# Physisorption: how the binding energy responds to mass, depth and range

## Question

An N$_2$ molecule is bound to the basal plane of graphite by a Morse potential. One quantity is changed at a time: the isotope, the well depth, the inverse range, the mass by a large factor, or the level from which the molecule is removed. Does the energy needed to remove the molecule rise or fall, and by how much?

## Model and conventions

- The graphite is a rigid, flat wall. The molecule is a point mass $m$ at its centre of mass, at height $z$.
- The potential depends on $z$ alone, so motion parallel to the surface separates. Parallel momentum is set to zero.
- The zero of energy is the molecule at rest at $z\to\infty$.

$$V(z)=D\left[e^{-2a(z-z_0)}-2e^{-a(z-z_0)}\right],\qquad -\infty<z<\infty$$

The minimum is $V(z_0)=-D$. The curvature there is $V''(z_0)=2Da^2$, so the harmonic frequency is

$$\omega=a\sqrt{2D/m}.$$

Reference case: $m=$ 28 amu for $^{14}$N$_2$, with assumed depth $D=$ 100 meV and assumed inverse range $a=$ 1.5 Å$^{-1}$. All energies below are therefore results of the model.

## Bound levels

Set $x=a(z-z_0)$ and define, for $E<0$,

$$\lambda=\frac{\sqrt{2mD}}{\hbar a},\qquad \varepsilon=\lambda\sqrt{-E/D}>0.$$

Dividing the Schrödinger equation by $\hbar^2a^2/2m$ gives

$$-\frac{d^2\psi}{dx^2}+\lambda^2\left(e^{-2x}-2e^{-x}\right)\psi=-\varepsilon^2\psi.$$

With $s=2\lambda e^{-x}$ this becomes

$$s^2\psi''+s\psi'-\left(\frac{s^2}{4}-\lambda s+\varepsilon^2\right)\psi=0,$$

where primes now mean $d/ds$.

**Far from the surface**, $s\to0$ and $\psi\sim s^{\pm\varepsilon}$. The norm is proportional to $\int|\psi|^2\,ds/s$, so the lower sign is excluded. Write $\psi=s^{\varepsilon}e^{-s/2}f(s)$. Then

$$sf''+(2\varepsilon+1-s)f'+\left(\lambda-\varepsilon-\tfrac12\right)f=0.$$

This is Kummer's equation. The solution regular at $s=0$ is $f={}_1F_1(\varepsilon+\tfrac12-\lambda;\,2\varepsilon+1;\,s)$.

**Inside the wall**, $s\to\infty$. Unless the series terminates, $f$ grows as $e^{s}$ times a power of $s$, and $\psi$ grows as $e^{s/2}$ times a power. A normalisable state therefore needs a terminating series:

$$\lambda-\varepsilon-\tfrac12=n,\qquad n=0,1,2,\dots$$

Solving for the energy,

$$\boxed{E_n=-D\left[1-\frac{n+\frac12}{\lambda}\right]^2,\qquad n<\lambda-\tfrac12}$$

The inequality is the condition $\varepsilon>0$. For $\lambda>\frac12$ the number of bound levels is

$$N=\left\lceil\lambda-\tfrac12\right\rceil,$$

the smallest integer not below $\lambda-\frac12$. For $\lambda\le\frac12$ there is none. If $\lambda-\frac12$ is itself an integer, the level with $n=\lambda-\frac12$ would have $\varepsilon=0$. Its wave function tends to a nonzero constant far from the surface, so it does not count as bound.

## Binding energy

The binding energy is $B=-E_0$. Since $\hbar\omega=2D/\lambda$,

$$\boxed{B=D\left(1-\frac{1}{2\lambda}\right)^2=D-\frac{\hbar\omega}{2}+\frac{(\hbar\omega)^2}{16D}}$$

The second term is the harmonic zero-point energy. The third is the anharmonic correction, which gives part of it back.

The near-classical limit is $\lambda\to\infty$, where $B/D\to1$. For the reference case:

- $\lambda=$ 24.4, with $N=$ 24 levels
- $\hbar\omega=$ 8.20 meV
- $B=$ 95.94 meV, which is 4.06 meV less than $D$

## Small changes: signs and weights

Let $u=1/(2\lambda)=\hbar a/\sqrt{8mD}$, so that $B=D(1-u)^2$. Differentiation gives

$$dB=D(1-u)\left[\frac{dD}{D}+u\,\frac{dm}{m}-2u\,\frac{da}{a}\right].$$

A bound ground level has $0<u<1$, which fixes all three signs: $B$ rises with $D$, rises with $m$ and falls with $a$.

The weights differ. For equal small relative changes, the response to mass is $u$ times the response to depth, and the response to inverse range is $2u$ times it in magnitude. Here $u=$ 0.0205.

## Finite changes

**Depth fixed.** A change of $m$ or $a$ multiplies $\hbar\omega$ by

$$r=\frac{a'}{a}\sqrt{\frac{m}{m'}},$$

where primes mark the new values. Hence

$$\Delta B=-\frac{\hbar\omega}{2}(r-1)+\frac{(\hbar\omega)^2}{16D}(r^2-1).$$

**Mass and range fixed.** Now $\hbar\omega\propto\sqrt D$, and the anharmonic term $(\hbar\omega)^2/16D=\hbar^2a^2/8m$ does not depend on $D$. Hence

$$\Delta B=D'-D-\frac{\hbar\omega}{2}\left(\sqrt{\frac{D'}{D}}-1\right).$$

In both formulas $\omega$ and $D$ without primes belong to the reference case, and the ground level must be bound before and after the change.

## Change 1: heavier isotope

$^{14}$N$_2$ is replaced by $^{15}$N$_2$, with $m'=$ 30 amu.

**Reasoning.** In the Born–Oppenheimer approximation the potential does not depend on the nuclear masses, so $D$ and $a$ stay. The heavier molecule has a lower zero-point energy. Its ground level lies deeper, and $B$ rises. The small-change formula predicts

$$\Delta B\approx Du(1-u)\frac{m'-m}{m},$$

which is 0.143 meV.

**Calculation.** Here $r=$ 0.9661, and the finite formula gives a rise of 0.136 meV. The linear estimate is slightly high: it keeps the initial slope, while the slope $Du(1-u)/m$ decreases along this change.

## Change 2: deeper well

The depth is raised to an assumed $D'=$ 110 meV, with $m$ and $a$ kept.

**Reasoning.** The bottom of the well drops by $D'-D$. The curvature $2Da^2$ grows too, so the zero-point energy rises and cancels part of the gain. Thus $B$ rises by less than $D$ does. The small-change formula gives the fraction that survives as $1-u$, or a rise of 9.80 meV.

**Calculation.** The finite formula gives a rise of 9.80 meV for a deepening of 10 meV. The difference, 0.200 meV, is the added zero-point energy.

## Change 3: shorter range

The inverse range is raised to an assumed $a'=$ 1.8 Å$^{-1}$, with $m$ and $D$ kept.

**Reasoning.** The classical minimum stays at $-D$, so a classical particle at rest there would show no response. The quantum particle is confined more tightly. Its zero-point energy rises, and $B$ falls. The small-change formula predicts

$$\Delta B\approx-2Du(1-u)\frac{a'-a}{a},$$

a fall of 0.803 meV.

**Calculation.** With $r=a'/a=$ 1.20, the finite formula gives a fall of 0.801 meV.

## Change 4: a much lighter particle

The mass is lowered to $m'=$ 2 amu, with $D$ and $a$ kept. This is a model particle in the same well, so the change isolates the role of mass.

**Reasoning.** The sign is opposite to that of change 1: $B$ falls. The size needs care, because the mass changes by a large factor. The zero-point energy scales as $m^{-1/2}$ in leading order, so the estimate is

$$\Delta B\approx-\frac{\hbar\omega}{2}\left(\sqrt{\frac{m}{m'}}-1\right),$$

a fall of 11.2 meV. The omitted anharmonic term is positive for $r>1$, so the full fall must be smaller.

**Calculation.** With $r=$ 3.74, the full formula gives a fall of 10.7 meV. The small-change formula would give a fall of 1.86 meV, less than a fifth of the result. It takes the slope at the heavy mass and misses the growth of $m^{-1/2}$ toward light masses.

The full formula for $\Delta B$ is compared with the zero-point estimate and the small-change formula as the new mass $m'$ varies, with the reference mass $m=$ 28 amu, $D=$ 100 meV and $a=$ 1.5 Å$^{-1}$ held fixed. All three agree at $m'=m$. Toward light masses the small-change formula misses most of the fall, while the zero-point estimate follows the full curve closely and slightly overstates the fall.

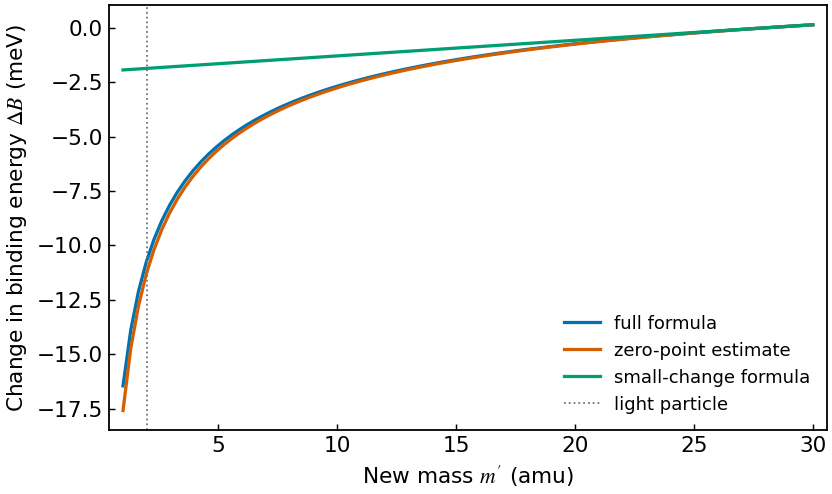

## Change 5: removal from the first excited level

The potential and the mass are those of the reference case, but the molecule starts in $n=1$.

**Reasoning.** The starting level lies higher, so less energy is needed. A harmonic well would lower the removal energy by $\hbar\omega$. The Morse levels move closer together toward $E=0$, so the reduction is smaller.

**Calculation.** From the level formula,

$$E_1-E_0=\hbar\omega\left(1-\frac1\lambda\right),$$

which is 7.86 meV, against $\hbar\omega=$ 8.20 meV. The removal energy from $n=1$ is 88.08 meV.

## Summary of changes 1 to 4

| Case | $\lambda$ | $N$ | $B$ (meV) | $\Delta B$ (meV) |
|---|---|---|---|---|
| Reference | 24.4 | 24 | 95.94 | 0 |
| 1. Heavier isotope | 25.3 | 25 | 96.08 | 0.14 |
| 2. Deeper well | 25.6 | 26 | 105.74 | 9.80 |
| 3. Shorter range | 20.3 | 20 | 95.14 | -0.80 |
| 4. Light particle | 6.52 | 7 | 85.25 | -10.69 |

The count $N$ follows $\lambda\propto\sqrt{mD}/a$: mass and depth add levels, and a shorter range removes them. As $\lambda\to\infty$ at fixed $D$, $u\to0$, and the relative response reduces to $dB/B=dD/D$. In that limit the binding energy responds to the depth of the well and no longer to the mass or the range.